Floating-body plateaus in SOI output conductance

In a silicon-on-insulator (SOI) transistor without a body contact, the body voltage follows the drain. This page finds how much that adds to the channel output conductance below and above the body corner frequency. It starts with an attempt that goes wrong at the upper plateau.

1. MODEL AND CONVENTIONS

The example is a model of a 45 nm SOI n-channel transistor at VD = 1 V and T = 300 K. Source, gate and the substrate under the buried oxide are held at fixed potentials. All voltages are measured from the source. Small signals vd (drain) and vb (body) vary as exp(jωt), with ω = 2πf.

The premises are:

• The channel current responds without delay: ich = gds0·vd + gmb·vb. Here gds0 is the conductance at fixed body voltage, and gmb = ∂Ich/∂VB.
• Impact ionization feeds a current Ii into the body. At fixed gate voltage, Ii depends on VD alone.
• The body-source diode removes the current Is·exp(VB/φ), where φ = n·k·T/q and n is the ideality.
• The body couples to its surroundings through constant two-terminal capacitances. Their sum is Cbb = Cdb + Csb + Cgb + Cxb, for drain, source, gate and substrate.

The channel output conductance is g = Re(ich/vd). The ionization current and the displacement current at the drain terminal are not counted in g.

Assumed parameters, for the whole device at this bias:

gds0 = 1 mA/V
gmb = 2 mA/V
Ii = 10 nA
λ = d ln Ii/dVD = 10 per volt
n = 1.1
Cdb = 1.5 fF
Csb = 3 fF
Cgb = 4 fF
Cxb = 0.5 fF

They give φ = 28.4 mV and Cbb = 9 fF. The results below are those of this model.

2. WRONG ATTEMPT (the answer in W4 is wrong)

W1. At steady bias the diode current equals Ii, so the diode conductance is gd = Ii/φ. The ionization current changes with drain voltage by gi = dIi/dVD = λ·Ii. At low frequency gd·vb = gi·vd, hence vb/vd = gi/gd = φ·λ.

W2. The diode conductance and the body capacitance set the corner fc = gd/(2π·Cbb) = q·Ii/(2π·n·k·T·Cbb), which is 6.22 MHz.

W3. Far above fc, the capacitance Cbb shorts the body to ac ground, so vb = 0.

W4. The body then adds nothing to the channel conductance. At f = 1 GHz the answer is g = gds0 = 1 mA/V. (Wrong.)

3. THE SYMPTOM

Switch off both the ionization current and the diode. The body is now an isolated conductor, and its charge cannot change. Since gd = 0, the corner lies at zero frequency, and W3 claims vb = 0 at every f > 0.

The small-signal charge on the body is

qb = Cdb·(vb − vd) + (Cbb − Cdb)·vb = Cbb·vb − Cdb·vd.

With vb = 0 this is −Cdb·vd, not zero. For a drain swing of 10 mV, the body charge would have to change by 94 elementary charges, with no path for them to enter or leave. The attempt violates charge conservation.

4. THE FAULTY LINE

The fault is in W3. Cbb is the sum of all capacitances at the body, but they do not all end on fixed potentials. The far plate of Cdb moves with the drain and drives a current into the body.

Compare the two currents that the drain signal sends into the body:

• The ionization current gi·vd does not grow with frequency. Across Cbb it produces a voltage of magnitude gi·vd/(ω·Cbb), which falls as 1/f. For this current alone, W3 would hold in the limit of high frequency.
• The displacement current jω·Cdb·vd grows in proportion to f. Across Cbb it produces the voltage Cdb·vd/Cbb, from which the frequency has cancelled.

At 1 GHz the two drive admittances are gi = 100 nA/V and ω·Cdb = 9420 nA/V. The attempt dropped the larger one.

5. MENDED DERIVATION

Step 1: balance the body currents. Ionization and the drain capacitance supply current; the diode and the rate of change of body voltage take it up:

gi·vd + jω·Cdb·(vd − vb) = gd·vb + jω·(Cbb − Cdb)·vb.

Collecting the terms in vb gives

vb/vd = (gi + jω·Cdb)/(gd + jω·Cbb).

Step 2: take the two limits.

f → 0: vb/vd → gi/gd = φ·λ = (n·k·T/q)·d ln Ii/dVD
f → ∞: vb/vd → Cdb/Cbb

The second limit is the capacitive divider. It also makes qb = 0, as charge conservation demands of the isolated body in section 3.

Step 3: take the real part. Write H0 = φ·λ and H∞ = Cdb/Cbb. With fc from W2,

Re(vb/vd) = H∞ + (H0 − H∞)/(1 + (f/fc)²).

Step 4: insert this into the channel current:

g(f) = gds0 + gmb·[H∞ + (H0 − H∞)/(1 + (f/fc)²)].

The body therefore adds gmb·(n·k·T/q)·d ln Ii/dVD on the lower plateau and gmb·Cdb/Cbb on the upper one. At f = fc the conductance lies midway between the plateaus.

The direction of the step depends on the two ratios. If H0 > H∞, g falls with frequency; if H0 < H∞, it rises. W3 leaves no room for a rise, because it replaces H∞ by zero.

Both mended curves end on the same upper plateau, one falling to it and the other rising. They show g(f) for λ = 10 per volt, as in the model device, and for λ = 3 per volt, with all other parameters of section 1 held fixed. The attempt, drawn for the larger λ with H∞ = 0, starts from the same lower plateau as the mended curve for that λ but falls all the way to gds0.

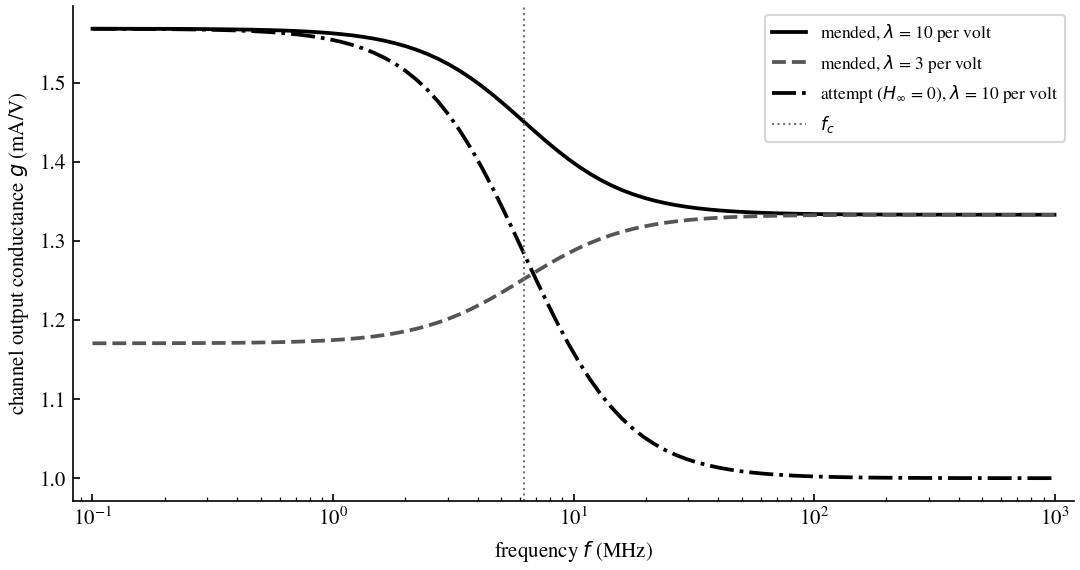

6. CHECK IN THE TIME DOMAIN

Apply a small drain step ΔV at t = 0. At the first instant no finite current has had time to move charge, so the body jumps by H∞·ΔV. Afterwards the drain is constant, and the body obeys

Cbb·dvb/dt + gd·vb = gi·ΔV.

The solution is

vb(t) = ΔV·[H0 + (H∞ − H0)·exp(−t/τ)], with τ = Cbb/gd = 1/(2π·fc).

Here τ = 25.6 ns. The initial jump is the high-frequency plateau and the final value is the low-frequency one. Under W3 the initial jump would be missing.

7. SIZE OF THE ERROR

For the model device the two ratios are H0 = 0.284 and H∞ = 0.167. Hence g falls with frequency.

Lower plateau: g = 1.57 mA/V
Upper plateau: g = 1.33 mA/V
Mended value at 1 GHz: g = 1.33 mA/V
Wrong answer W4: g = 1 mA/V

The wrong answer is too low by 0.333 mA/V, or 25.0 % of the mended value.

The drop between the plateaus is wrong as well. The attempt predicts gmb·H0 = 0.569 mA/V, while the divider leaves gmb·(H0 − H∞) = 0.235 mA/V. The attempt overstates the drop by a factor of 2.42.

Raising the frequency does not bring the body to ac ground. At fixed Cdb, what lowers the upper plateau is more capacitance from the body to fixed potentials, because this raises Cbb and so reduces Cdb/Cbb.